Dear Ines,

Four noise readings suffice to infer both attenuations of your 20 GHz electron-spin drive line and the temperature at which its cold attenuator radiates. The same fit then predicts the thermal photon number at the qubit.

## The line and the readings

The line has two matched attenuators, each labelled 10 dB. The first sits on the 4 K stage, the second on the 50 mK plate. I treat the true power ratios $A_1$ and $A_2$ (input power over output power, so $A_i>1$) as unknown. The temperature $T_2$ of the resistive film in the second attenuator is unknown too, since the film need not be as cold as the plate.

For the test, a matched load at temperature $T_0$ replaces the generator, and a heater sets the temperature $T_1$ of the first attenuator. A matched radiometer replaces the qubit. It reports the occupation $y$, the number of thermal photons per travelling mode, with its own noise and the vacuum half quantum subtracted. In a narrow band $B$ around $f$, the thermal power is then $y\,hfB$.

These values are made for the exercise and rounded as data are:

| Reading | $T_0$ (K) | $T_1$ (K) | $y$ |
|---|---|---|---|
| $y_{00}$ | 4 | 4 | 0.376 |
| $y_{10}$ | 40 | 4 | 0.749 |
| $y_{01}$ | 4 | 12 | 1.050 |
| $y_{11}$ | 40 | 12 | 1.427 |

Each reading has an independent standard error $\sigma$ = 0.002, rounding included.

**The problem.** Find $A_1$, $A_2$ and $T_2$ with their standard errors. Then predict the occupation at the qubit when a matched generator at 300 K feeds the line and the first attenuator is at 4 K.

The premises are these: nothing reflects, the cables between the parts are lossless, the thermometers for $T_0$ and $T_1$ are correct, and $A_1$, $A_2$ and $T_2$ stay the same in all runs, the predicted one included.

## What one attenuator does

Write the equilibrium occupation as

$$N(T)=\frac{1}{e^{\theta/T}-1},\qquad \theta=\frac{hf}{k_B}=\frac{\hbar\omega}{k_B},\qquad \omega=2\pi f.$$

Here $\theta$ = 0.9598 K.

Take a thin slice $dz$ of an attenuator at uniform temperature $T$. Linear loss removes $\kappa n\,dz$ photons per mode, and the slice emits an amount $s\,dz$ that doesn't depend on $n$. If the incoming wave is itself thermal at $T$, equilibrium requires that $n=N(T)$ pass unchanged, so $s=\kappa N(T)$. Hence

$$\frac{dn}{dz}=-\kappa\,[n-N(T)].$$

Integrating over the length $\ell$, with $e^{-\kappa\ell}=1/A$, gives for the $i$-th attenuator

$$n_i=\frac{n_{i-1}}{A_i}+\Bigl(1-\frac1{A_i}\Bigr)N(T_i).$$

Start from $n_0=N(T_0)$ and apply this twice. With $N_0=N(T_0)$ and $N_1=N(T_1)$, the output is

$$y=aN_0+bN_1+c,$$

$$a=\frac1{A_1A_2},\qquad b=\frac1{A_2}-\frac1{A_1A_2},\qquad c=\Bigl(1-\frac1{A_2}\Bigr)N(T_2).$$

Since $a+b=1/A_2$, the inversion is explicit:

$$A_2=\frac1{a+b},\qquad A_1=1+\frac ba,\qquad N(T_2)=\frac{c}{1-a-b},\qquad T_2=\frac{\theta}{\ln[1+1/N(T_2)]}.$$

This also shows why both temperatures have to be varied. Sweeping $T_0$ alone yields $a$ and the sum $bN_1+c$, which are two numbers for three unknowns. Sweeping both with $T_0=T_1$ yields $a+b$ and $c$, from which $A_1$ has dropped out.

## Fitting the four readings

The three settings that occur have occupations $N$ = 3.6873 at 4 K, 12.009 at 12 K and 41.175 at 40 K. Let $\Delta_0$ and $\Delta_1$ be the hot-minus-cold differences of $N_0$ and $N_1$, and let $\bar N_0$ and $\bar N_1$ be their means over the four runs. Then

$$y=\bar y+a\Delta_0u+b\Delta_1v,\qquad u,v=\pm\tfrac12.$$

Over the four runs the sums of $u$, $v$ and $uv$ vanish, while those of $u^2$ and $v^2$ equal 1. The least-squares equations therefore decouple:

$$a=\frac{y_{10}+y_{11}-y_{00}-y_{01}}{2\Delta_0},\qquad b=\frac{y_{01}+y_{11}-y_{00}-y_{10}}{2\Delta_1},$$

$$c=\bar y-a\bar N_0-b\bar N_1,$$

where $\bar y$ is now the mean reading. The data give

- $a$ = 0.01000
- $b$ = 0.08124
- $c$ = 0.0386

Four readings and three coefficients leave one check. The combination $D=y_{11}-y_{10}-y_{01}+y_{00}$ has expectation zero in the model and standard error $2\sigma$. Here $D$ = 0.004 against $2\sigma$ = 0.004, so the readings are consistent with additive noise at the level of two standard errors.

## How the reading errors carry through

The estimates $\bar y$, $a$ and $b$ are orthogonal combinations of independent readings with equal variance. They are therefore uncorrelated, with

$$\sigma_{\bar y}=\frac\sigma2,\qquad \sigma_a=\frac{\sigma}{\Delta_0},\qquad \sigma_b=\frac{\sigma}{\Delta_1}.$$

Numerically, $\sigma_a$ = 5.3 × 10⁻⁵ and $\sigma_b$ = 2.4 × 10⁻⁴. The coefficient $c$ is correlated with both slopes, so I express it through $\bar y$, $a$ and $b$ before adding variances.

**Attenuations.** To first order,

$$\delta\ln A_2=-\frac{\delta a+\delta b}{a+b},\qquad \delta\ln A_1=\frac{b}{a+b}\Bigl(\frac{\delta b}{b}-\frac{\delta a}{a}\Bigr).$$

The standard errors follow as

$$\sigma_{\ln A_2}=\frac{\sqrt{\sigma_a^2+\sigma_b^2}}{a+b},\qquad \sigma_{\ln A_1}=\frac{b}{a+b}\sqrt{\frac{\sigma_a^2}{a^2}+\frac{\sigma_b^2}{b^2}}.$$

For $L_i=10\log_{10}A_i$ in decibels, multiply by $10/\ln 10$.

**Film temperature.** Put $N_2=N(T_2)$. Differentiating $N_2=c/(1-a-b)$ and inserting $\delta c=\delta\bar y-\bar N_0\,\delta a-\bar N_1\,\delta b$ gives

$$\delta N_2=\frac{\delta\bar y-(\bar N_0-N_2)\,\delta a-(\bar N_1-N_2)\,\delta b}{1-a-b}.$$

The three terms are uncorrelated, so

$$\sigma_{N_2}=\frac{\sqrt{\sigma^2/4+(\bar N_0-N_2)^2\sigma_a^2+(\bar N_1-N_2)^2\sigma_b^2}}{1-a-b}.$$

The derivative of the inverse Bose function turns this into a temperature error:

$$\sigma_{T_2}=\frac{T_2^2}{\theta\,N_2(N_2+1)}\,\sigma_{N_2}.$$

## The inferred parameters

| Parameter | Value | Standard error |
|---|---|---|
| $L_1$ (dB) | 9.60 | 0.02 |
| $L_2$ (dB) | 10.40 | 0.01 |
| $N_2$ | 0.0424 | 0.0027 |
| $T_2$ (mK) | 299.8 | 5.7 |

As power ratios, $A_1$ = 9.12 and $A_2$ = 11.0. Both attenuations differ from their labels by more than ten standard errors.

The total loss is better known than the two rows suggest. Because $L_1+L_2=-10\log_{10}a$, its standard error is $(10/\ln10)\,\sigma_a/a$. That gives 20.00 dB with an error of 0.023 dB, whereas adding the two errors in quadrature would give 0.026 dB.

A film at the plate temperature would have $N$ = 4.6 × 10⁻⁹. The fitted $c$ exceeds the corresponding film term by 15.8 of its standard errors. Under the stated premises, the film is therefore hotter than the plate.

## Two calibration errors to look for

Averaging doesn't remove an error common to all readings. Suppose first that the radiometer adds a constant offset $d$. The slopes $a$ and $b$ are unchanged, $c$ becomes $c+d$, and

$$\delta N_2=\frac{d}{1-a-b}.$$

Both attenuations survive, but the film temperature is exposed. An offset of 0.039 photons would by itself imitate the whole excess that I have assigned to a warm film. Please check the radiometer's zero before you look for a poor thermal contact.

The plot below shows the offset $d$ that would reproduce the fitted $c$ for each true film temperature, with $a$ and $b$ held at their fitted values and $f$ at 20 GHz. The curve is nearly flat around the plate temperature and falls to zero at the fitted $T_2$. Even a film at three times the plate temperature would need an offset of 0.037 photons, so the zero must be off by almost the whole excess before the film can be called cold.

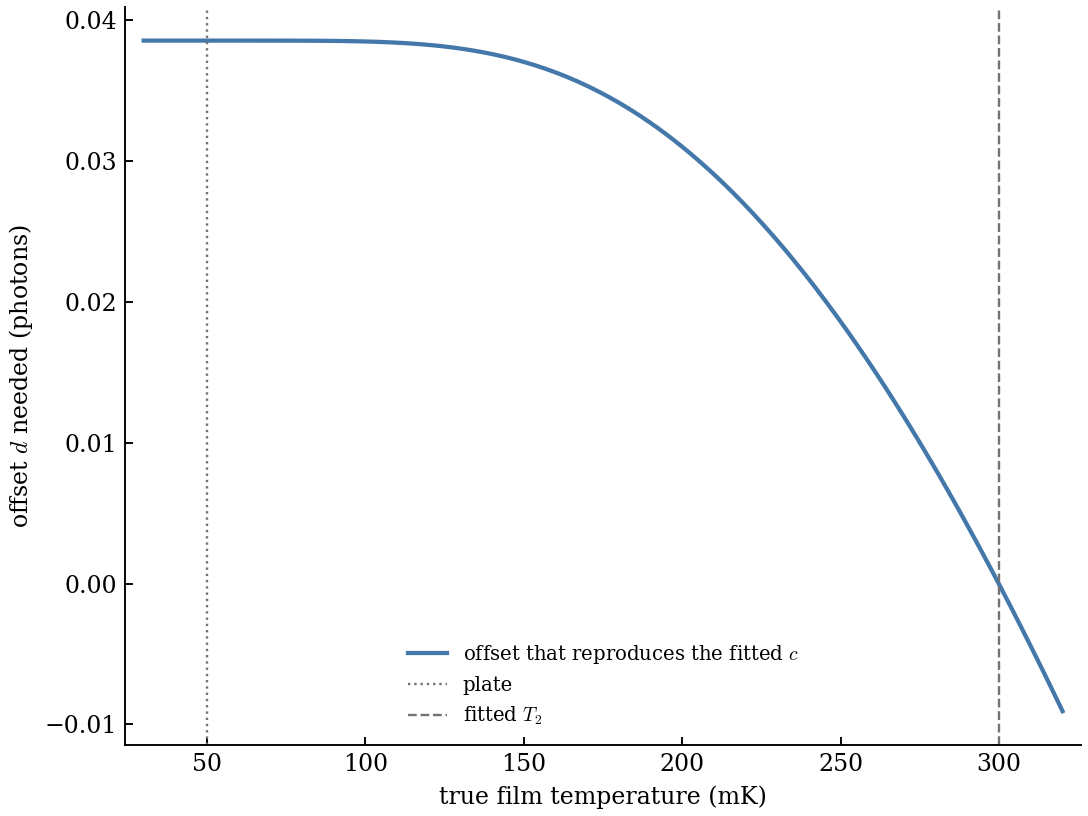

Suppose instead that the scale is wrong by a factor $1+g$. Then $a$, $b$ and $c$ all scale together. The ratio $b/a$, and with it $A_1$, is unchanged, while $A_2$ becomes $A_2/(1+g)$. To first order in $g$,

$$\delta N_2=\frac{g\,N_2}{1-a-b}.$$

## The noise reaching the qubit

With the generator at 300 K, $N_0$ becomes $N_g$ = 312.0, and the predicted occupation is $n_q=aN_g+bN_c+c$, where $N_c$ belongs to 4 K. Its contributions, beside those of a chain that matches its labels and has its film at the plate temperature, are:

| Source of photons | Inferred chain | Labelled chain |
|---|---|---|
| Generator | 3.121 | 3.120 |
| First attenuator | 0.300 | 0.332 |
| Second attenuator | 0.039 | 4.1 × 10⁻⁹ |
| Sum | 3.460 | 3.452 |

For the error, write $n_q=\bar y+a(N_g-\bar N_0)+b(N_c-\bar N_1)$. Then

$$\sigma_{n_q}=\sqrt{\frac{\sigma^2}{4}+(N_g-\bar N_0)^2\sigma_a^2+(N_c-\bar N_1)^2\sigma_b^2}.$$

This equals 0.0155, and the term in $\sigma_a$ taken alone gives 0.0155. At unchanged $\sigma$, a test load hotter than 40 K, up to 300 K, would reduce this error, because it increases $\Delta_0$ and brings $\bar N_0$ closer to $N_g$.

The two sums differ by less than this standard error, although the chains differ clearly in their parts. In the inferred chain, the first attenuator delivers fewer photons than its labelled counterpart, and the warm film makes up for the deficit. Agreement of the total with the labels is thus no evidence that the cold film is cold.

For the spin, suppose that the line is its sole bath, that the coupling is weak and that $n_q$ is constant across the spin's linewidth. The upward and downward rates then stand as $n_q$ to $n_q+1$. In the steady state, the ground-state population minus the excited-state population is

$$P=\frac{1}{2n_q+1}.$$

This gives $P$ = 0.126, with a standard error $2\sigma_{n_q}/(2n_q+1)^2$ = 4.9 × 10⁻⁴. The same populations would result from a bath at $\theta/\ln(1+1/n_q)$ = 3.78 K. With the generator connected and the drive off, that is the temperature the line presents to your qubit at 20 GHz, while the plate beside it reads 50 mK.

Yours,
Tomas